# Stationary-phase Franck–Condon overlaps and predissociation widths

**Conventions.** A particle of mass $m$ (for a diatomic molecule, the reduced mass) moves along $x$ on one of two diabatic potential curves $V_1(x)$, $V_2(x)$. At energy $E$ define

$$F_i=-V_i',\qquad p_i=\sqrt{2m(E-V_i)},\qquad v_i=\frac{p_i}{m},\qquad \phi_i(x)=\frac1\hbar\int_{a_i}^{x}p_i\,dx' .$$

Here $a_i$ is the inner (left) turning point on curve $i$. Curve 2 is open: it stays below $E$ for all $x>a_2$. Curve 1 is either open or a well with outer turning point $b_1$. The curves cross once, at $x_c$, with different slopes, and $E$ lies above the crossing. Away from $x_c$ the curves stay apart, also as $x\to\infty$. At $x_c$ write

$$v=v_1=v_2,\qquad \Delta F=|F_1-F_2|,\qquad \sigma=\operatorname{sgn}(F_1-F_2).$$

The WKB premises are $\hbar|p_i'|\ll p_i^2$ away from the turning points and a potential that is linear across each turning region. The connection formula then gives, in the allowed region,

$$\psi_i(x)=\frac{N_i}{\sqrt{v_i}}\cos\left(\phi_i-\frac\pi4\right),\qquad N_i>0. \tag{1}$$

## Problem 1. Normalisation

(a) For an open curve that tends to a constant $V_\infty$, with $V-V_\infty$ integrable at large $x$, find $N$ such that $\langle\psi_E|\psi_{E'}\rangle=\delta(E-E')$.

(b) For a well with classical period $T=2\pi/\omega$, find $N$ such that $\langle\psi_n|\psi_n\rangle=1$. Relate the two waves.

**Solution.** (a) Far out, $\psi_E=Nv_\infty^{-1/2}\cos(qx+\gamma)$, with $q=mv_\infty/\hbar$ and a constant phase $\gamma$. The delta function comes from this region. On a half line the product of two such cosines integrates to $\frac\pi2\delta(q-q')$, and $\delta(q-q')=\hbar v_\infty\,\delta(E-E')$. Hence $N^2\pi\hbar/2=1$ and

$$\psi_E=\sqrt{\frac{2}{\pi\hbar v_i}}\,\cos\left(\phi_i-\frac\pi4\right). \tag{2}$$

(b) For a state with many nodes replace $\cos^2$ by its mean $1/2$:

$$1=\frac{N^2}{2}\int_{a_1}^{b_1}\frac{dx}{v_1}=\frac{N^2T}{4},\qquad N^2=\frac{2\omega}{\pi}.$$

The levels obey the Bohr–Sommerfeld rule $\phi_1(b_1)=\pi(n+\frac12)$. Since $\partial p_1/\partial E=1/v_1$, differentiation gives $T/2\hbar=\pi\,dn/dE$, so the spacing is $dE/dn=\hbar\omega$. Comparison with (2) gives

$$\psi_n=\sqrt{\hbar\omega}\;\psi_{E=E_n}. \tag{3}$$

A bound state is the wave (2) multiplied by the square root of the level spacing.

## Problem 2. The overlap

Evaluate $O(E)=\int\psi_1\psi_2\,dx$ by stationary phase, for two waves of the form (2) at the same energy. Express the phase of the result as an area in phase space.

**Solution.** The product of the cosines splits into a difference term and a sum term:

$$\psi_1\psi_2=\frac{\cos(\phi_1-\phi_2)+\sin(\phi_1+\phi_2)}{\pi\hbar\sqrt{v_1v_2}} .$$

The phase of the sum term has derivative $(p_1+p_2)/\hbar>0$. It has no stationary point and drops out at leading order. The difference term is stationary where

$$p_1(x)=p_2(x),\qquad\text{that is,}\qquad V_1(x)=V_2(x).$$

The overlap therefore comes from the crossing, where the particle can change curves at fixed position and fixed momentum. This is the Franck–Condon principle.

From $p_i^2=2m(E-V_i)$ follows $p_i'=F_i/v_i$. With $\Phi=\phi_1(x_c)-\phi_2(x_c)$ the expansion about $x_c$ is

$$\phi_1-\phi_2\simeq\Phi+\sigma\frac{(x-x_c)^2}{2\ell^2},\qquad \ell=\sqrt{\frac{\hbar v}{\Delta F}} .$$

Take $\ell$ small compared with the distance from $x_c$ to each turning point, and with the lengths over which the speeds and $F_1-F_2$ change. The amplitude can then be fixed at $x_c$ and the limits sent to infinity. The Fresnel integral

$$\int_{-\infty}^{\infty}\cos\left(\Phi+\frac{\sigma y^2}{2\ell^2}\right)dy=\sqrt{2\pi}\,\ell\,\cos\left(\Phi+\frac{\sigma\pi}{4}\right)$$

gives

$$O=\sqrt{\frac{2}{\pi\hbar v\,\Delta F}}\,\cos\left(\Phi+\frac{\sigma\pi}{4}\right). \tag{4}$$

The orbits $p=\pm p_1(x)$ and $p=\pm p_2(x)$ meet at $(x_c,\pm mv)$. Their arcs to the left of $x_c$ enclose the area $A=2\hbar|\Phi|$. On that side $p_1-p_2$ has the sign $-\sigma$, so $\Phi=-\sigma A/2\hbar$. The cosine is even, and for either sign of $\sigma$ it equals $\cos\theta$ with

$$\theta=\frac{A}{2\hbar}-\frac\pi4=|\phi_1(x_c)-\phi_2(x_c)|-\frac\pi4 . \tag{5}$$

Thus

$$\boxed{\,O^2=\frac{2\cos^2\theta}{\pi\hbar v\,|F_1-F_2|}\,} \tag{6}$$

The two turning-point phases $-\pi/4$ of (2) cancel in the difference term. The shift in (5) comes from the Fresnel integral.

## Problem 3. Two straight lines

Let $V_i=-F_ix$ with constant $F_1,F_2>0$, so that $E$ is measured from the crossing. Find the overlap without the WKB approximation. Recover (6) and give its first correction.

**Solution.** In momentum space $x=i\hbar\,\partial_p$, and the Schrödinger equation is of first order:

$$\left(\frac{p^2}{2m}-i\hbar F_i\,\partial_p\right)\tilde\psi_i=E\tilde\psi_i,\qquad 
\tilde\psi_i=\frac{1}{\sqrt{2\pi\hbar F_i}}\exp\left[\frac{i}{\hbar F_i}\left(Ep-\frac{p^3}{6m}\right)\right].$$

The prefactor gives energy normalisation, because $\int e^{i(E'-E)p/\hbar F_i}dp=2\pi\hbar F_i\,\delta(E-E')$. Define

$$f=\frac{F_1F_2}{\Delta F},\qquad E_*=\left(\frac{\hbar^2f^2}{2m}\right)^{1/3},\qquad z=\frac{E}{E_*}.$$

In $\int\tilde\psi_1^*\tilde\psi_2\,dp$ substitute $p=(2m\hbar f)^{1/3}s$ and use $\int e^{\pm i(s^3/3-zs)}ds=2\pi\operatorname{Ai}(-z)$:

$$O=\frac{f}{E_*\sqrt{F_1F_2}}\operatorname{Ai}(-z). \tag{7}$$

For $z\gg1$, with $\zeta=\frac23z^{3/2}$,

$$\operatorname{Ai}(-z)\simeq\frac{1}{\sqrt\pi\,z^{1/4}}\left[\cos\left(\zeta-\frac\pi4\right)+\frac{5}{72\zeta}\sin\left(\zeta-\frac\pi4\right)\right].$$

The squared amplitude of the leading term in (7) is

$$\frac{f^2}{\pi F_1F_2E_*^{3/2}E^{1/2}}=\frac{\sqrt{2m/E}}{\pi\hbar\,\Delta F}=\frac{2}{\pi\hbar v\,\Delta F}.$$

The WKB phases at the crossing are $\phi_i(0)=(mv)^3/3m\hbar F_i$, so $|\Phi|=(mv)^3/3m\hbar f=\zeta$. Both the amplitude and the phase of (6) are recovered.

The first correction to $O$ is at most $5/(72\zeta)$ of its amplitude. As $E\to0$ the overlap (7) stays finite, while (6) diverges as $1/v$. For straight lines (6) thus requires $E\gg E_*$.

## Problem 4. The width

Curve 1 is a well. A constant real matrix element $V_{12}$ couples it to the open curve 2.

(a) Find the width $\Gamma_n$ of level $n$ to lowest order in $V_{12}$. The convention is that the population decays as $e^{-\Gamma_nt/\hbar}$.

(b) Express $\Gamma_n$ through the transition probability for one passage of the crossing.

(c) Find how the phase changes from level to level, and state the conditions on the coupling.

**Solution.** (a) For an energy-normalised continuum the density of states is contained in the wave function, and Fermi's golden rule reads

$$\Gamma_n=2\pi V_{12}^2\,|\langle\psi_n|\psi_{2,E_n}\rangle|^2 .$$

By (3) the squared matrix element is $\hbar\omega\,O^2$. Inserting (6),

$$\boxed{\,\Gamma_n=\frac{4V_{12}^2\,\omega\cos^2\theta}{v\,|F_1-F_2|}\,} \tag{8}$$

with $\omega$, $v$ and $\theta$ taken at $E_n$. The widths lie between zero and the envelope $\Gamma_{\max}=4V_{12}^2\omega/(v\,\Delta F)$.

(b) Along the path $x=x_c+vt$ the gap is $V_2-V_1=(F_1-F_2)vt$. First-order time-dependent perturbation theory gives another Fresnel integral:

$$P=\left|\frac{V_{12}}{\hbar}\int_{-\infty}^{\infty}e^{i(F_1-F_2)vt^2/2\hbar}\,dt\right|^2=\frac{2\pi V_{12}^2}{\hbar v\,\Delta F}.$$

Then (8) becomes

$$\frac{\Gamma_n}{\hbar}=\frac{P}{T}\left|e^{i\theta}+e^{-i\theta}\right|^2,\qquad \frac{\Gamma_n}{\hbar\omega}=\frac{2P}{\pi}\cos^2\theta . \tag{9}$$

Each period offers two routes to the outgoing wave. The particle can switch on the inward passage and turn at $a_2$, or turn at $a_1$ and switch on the outward passage. The actions of the two routes differ by $A$, and their amplitudes add. An average over $\theta$ leaves the sum of the two probabilities, $2P$ per period.

(c) The position $x_c$ does not depend on $E$, and $p_i$ vanishes at $a_i$. Hence $\partial\phi_i(x_c)/\partial E=t_i/\hbar$, where $t_i=\int_{a_i}^{x_c}dx/v_i$ is the travel time from the turning point to the crossing. With $dE/dn=\hbar\omega$,

$$\frac{d\theta}{dn}=-\sigma\,\omega\,(t_1-t_2). \tag{10}$$

The golden rule presupposes an isolated level, $\Gamma_n\ll\hbar\omega$. By (9) this holds at every phase if $P\ll1$. It also presupposes an overlap that changes little across the width, which requires $\Gamma_n|t_1-t_2|\ll\hbar$. Under these conditions a level with $\theta=\pi(j+\frac12)$, $j$ an integer, has zero width at the order of (8).

## Problem 5. An ionic–covalent crossing

Model a non-rotating NaI molecule, with internuclear distance $R$, by an ionic curve (Na⁺ + I⁻) and a covalent curve (Na + I) that share one repulsive term:

$$V_1=U-\frac kR+\frac{B}{R^2},\qquad V_2=\frac{B}{R^2},\qquad k=\frac{e^2}{4\pi\varepsilon_0}. \tag{11}$$

Energies are measured from the separated neutral atoms, and $U>0$ is the energy of the separated ions. The choice $B=kR_e/2$ puts the minimum of $V_1$ at $R_e$. Find every ingredient of (8) and (10) in closed form.

**Solution.** *Crossing.* The difference $V_1-V_2=U-k/R$ has a single zero, and $F_1-F_2=-k/R^2$. Therefore $\sigma=-1$ and

$$R_c=\frac kU,\qquad V_c=\frac{B}{R_c^2},\qquad \Delta F=\frac{U^2}{k},\qquad v=\sqrt{\frac{2(E-V_c)}{m}} . \tag{12}$$

The levels to which (8) can apply have $V_c<E<U$.

*Ionic phase.* Define

$$W=U-E,\quad D=\sqrt{k^2-4WB},\quad \lambda=\frac{\sqrt{2mB}}{\hbar},\quad \nu=\frac k\hbar\sqrt{\frac{m}{2W}} .$$

Then $p_1=\sqrt{2mQ}/R$ with $Q=-WR^2+kR-B$. The zeros of $Q$ are $a_1=(k-D)/2W$ and $b_1=(k+D)/2W$. Split the integrand as

$$\frac{\sqrt Q}{R}=\frac{Q'}{2\sqrt Q}+\frac{k}{2\sqrt Q}-\frac{B}{R\sqrt Q}$$

and integrate term by term from $a_1$:

$$\phi_1(R)=\frac{Rp_1}{\hbar}+\nu\eta-\lambda\xi,\qquad \cos\eta=\frac{k-2WR}{D},\qquad \cos\xi=\frac{2B/R-k}{D}.$$

Both angles run from $0$ at $a_1$ to $\pi$ at $b_1$.

*Levels.* At the outer turning point $\phi_1(b_1)=\pi(\nu-\lambda)$, so

$$\nu=n+\tfrac12+\lambda,\qquad E_n=U-\frac{mk^2}{2\hbar^2\nu^2},\qquad \hbar\omega=\frac{2W}{\nu}. \tag{13}$$

*Covalent phase.* The turning point is $a_2=\sqrt{B/E}$. Put $u=Rp_2/\hbar$, so that $u^2=2mER^2/\hbar^2-\lambda^2$ and $dR/R=u\,du/(u^2+\lambda^2)$. Then

$$\phi_2=\int_0^u\frac{u'^2\,du'}{u'^2+\lambda^2}=u-\lambda\arctan\frac u\lambda .$$

*Enclosed phase.* At $R_c$ the terms $Rp_1/\hbar$ and $u$ are equal and cancel. With the subscript $c$ for values at the crossing, and $u_c=mvR_c/\hbar$,

$$\theta=\nu\eta_c-\lambda\xi_c+\lambda\arctan\frac{u_c}{\lambda}-\frac\pi4 . \tag{14}$$

*Travel times.* The substitution $R=(k-D\cos\eta)/2W$ gives $\omega t_1=\eta_c-(D/k)\sin\eta_c$. The variable $u$ gives $t_2=\hbar u_c/2E$. By (10),

$$\frac{d\theta}{dn}=\eta_c-\frac Dk\sin\eta_c-\frac{Wu_c}{\nu E}. \tag{15}$$

## Problem 6. The same model without WKB

Find the golden-rule width for the curves (11) from the solutions of the two radial equations.

**Solution.** Write $B=\hbar^2\Lambda(\Lambda-1)/2m$, that is, $\Lambda=\frac12+\sqrt{\lambda^2+\frac14}$. Curve 1 is then the radial Coulomb problem with non-integer angular momentum $\Lambda-1$. Curve 2 is the free radial problem with the same angular momentum. Their regular solutions are

$$\psi_n\propto R^\Lambda e^{-\kappa R}L_n^{2\Lambda-1}(2\kappa R),\qquad \psi_{2,E}=\frac{\sqrt{mR}}{\hbar}\,J_{\Lambda-1/2}(qR),$$

with $L$ a Laguerre polynomial and $J$ a Bessel function. At large $R$ the second has the amplitude of (2). The energies are

$$\bar W=\frac{\hbar^2\kappa^2}{2m}=\frac{mk^2}{2\hbar^2(n+\Lambda)^2},\qquad \bar E=\frac{\hbar^2q^2}{2m}=U-\bar W .$$

The overlap is a Hankel transform of $\psi_n$, which is the momentum-space Coulomb function. For normalised $\psi_n$ and $\tan(\chi/2)=q/\kappa$, the Podolsky–Pauling formula gives

$$\left[\int_0^\infty\psi_n\sqrt{qR}\,J_{\Lambda-1/2}(qR)\,dR\right]^2=\frac{4}{\kappa h_n}\cos^4\frac\chi2\,\sin^{2\Lambda}\chi\,\left[C_n^\Lambda(\cos\chi)\right]^2 . \tag{16}$$

The Gegenbauer polynomial and its norm, with factorials defined by the gamma function, are

$$C_n^\Lambda(\cos\chi)=\frac{(n+2\Lambda-1)!}{n!\,(2\Lambda-1)!}\;{}_2F_1\left(-n,n+2\Lambda;\Lambda+\tfrac12;\sin^2\frac\chi2\right),$$

$$h_n=\frac{\pi\,2^{1-2\Lambda}\,(n+2\Lambda-1)!}{n!\,(n+\Lambda)\,[(\Lambda-1)!]^2}.$$

Energy normalisation multiplies (16) by $m/\hbar^2q$. At resonance $\sin^2(\chi/2)=\bar E/U$, $\cos^2(\chi/2)=\bar W/U$ and $m/(\hbar^2q\kappa)=1/(U\sin\chi)$. The golden rule becomes

$$\bar\Gamma_n=\frac{8\pi V_{12}^2\,\bar W^2}{U^3\,h_n}\,\sin^{2\Lambda-1}\chi\,\left[C_n^\Lambda(\cos\chi)\right]^2 . \tag{17}$$

Equations (8) and (17) are of the same order in $V_{12}$. Their difference measures the error of the WKB and stationary-phase steps.

## Problem 7. Predissociation of the NaI model

Take the atomic masses 22.99 amu and 126.90 amu. Assume the model parameters $U$ = 2 eV, $R_e$ = 2.7 Å and $V_{12}$ = 2 meV. All results below belong to this model and not to the real molecule.

(a) Locate the crossing and check the premises for the level $n$ = 175.

(b) Tabulate the widths of every third level from $n$ = 175 to 190, and compare with (17).

(c) Decide whether (8) applies for a second assumed coupling of 50 meV.

**Solution.** (a) The reduced mass is 19.5 amu and $\lambda$ = 425.5. By (12) the curves cross at $R_c$ = 7.20 Å and $V_c$ = 0.375 eV, with $\Delta F$ = 0.278 eV/Å.

By (13) the level lies at $E_n$ = 0.663 eV, between $V_c$ and $U$. The spacing is $\hbar\omega$ = 4.45 meV and the period is 0.930 ps. The speed at the crossing is $v$ = 1690 m/s.

The turning points are $a_1$ = 1.58 Å, $a_2$ = 5.41 Å and $b_1$ = 9.19 Å. The stationary zone has $\ell$ = 0.200 Å. This is less than an eighth of the distance from $R_c$ to the nearest turning point, and less than an eighth of the length $R_c/2$ over which $k/R^2$ changes.

The probability for one passage is $P$ = 0.0081. Equation (15) gives a phase step of 0.196 rad per level, so $\Gamma_{\max}|t_1-t_2|/\hbar$ = 0.0010. Both $P$ and $\Gamma_{\max}|t_1-t_2|/\hbar$ are below $1/100$, and the conditions of Problem 4 are met. The envelope is $\Gamma_{\max}$ = 0.0230 meV.

(b) Equations (13), (14), (8) and (17) give:

| $n$ | $E_n$ (eV) | $\theta/\pi$ | $\cos^2\theta$ | $\Gamma_n$ from (8) (meV) | $\bar\Gamma_n$ from (17) (meV) |
|---|---|---|---|---|---|
| 175 | 0.663 | 132.90 | 0.900 | 0.0207 | 0.0207 |
| 178 | 0.677 | 133.08 | 0.945 | 0.0210 | 0.0210 |
| 181 | 0.690 | 133.24 | 0.547 | 0.0117 | 0.0117 |
| 184 | 0.703 | 133.38 | 0.138 | 0.00284 | 0.00284 |
| 187 | 0.715 | 133.51 | 7.48 × 10⁻⁴ | 1.49 × 10⁻⁵ | 1.47 × 10⁻⁵ |
| 190 | 0.728 | 133.63 | 0.147 | 0.00285 | 0.00284 |

In every row the two widths differ by less than $1/100$ of the envelope.

The width $\Gamma_n$ from (8) is plotted against $n$, treated as a continuous variable, for $U$ = 2 eV, $R_e$ = 2.7 Å and $V_{12}$ = 2 meV. It oscillates between zero and the slowly falling envelope $\Gamma_{\max}$ as the two routes of Problem 4 cancel and reinforce each other. The points are the tabulated widths from (17), which follow the curve, also into the minimum near $n$ = 187.

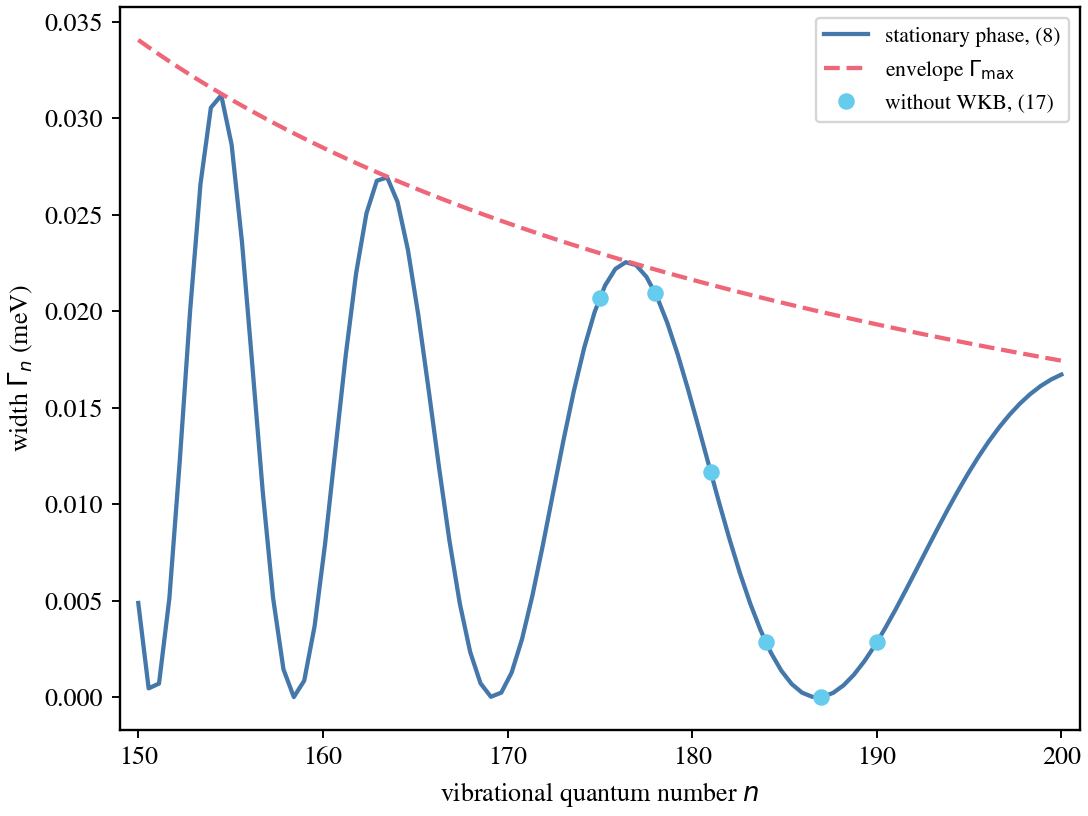

For $n$ = 187 the phase is close to a half-integer multiple of $\pi$, and the two routes of Problem 4 nearly cancel. At the order of (8) its lifetime $\hbar/\Gamma_n$ is 4.4 × 10⁴ ps, more than a hundred times the 31.8 ps of $n$ = 175. By (8) a small phase error $\delta\theta$ changes a width by the fraction $-2\tan\theta\,\delta\theta$, so the relative error is amplified near a zero of $\cos\theta$. The two widths differ by 1.7 % for this narrow level, against 0.0085 % for $n$ = 175.

(c) Write $P=(V_{12}/V_*)^2$ with $V_*=\sqrt{\hbar v\,\Delta F/2\pi}$. For $n$ = 175 the scale is $V_*$ = 22.2 meV. A coupling of 50 meV would give $P$ = 5.08 , which exceeds one. The premise of first-order transitions then fails, and (8) does not apply.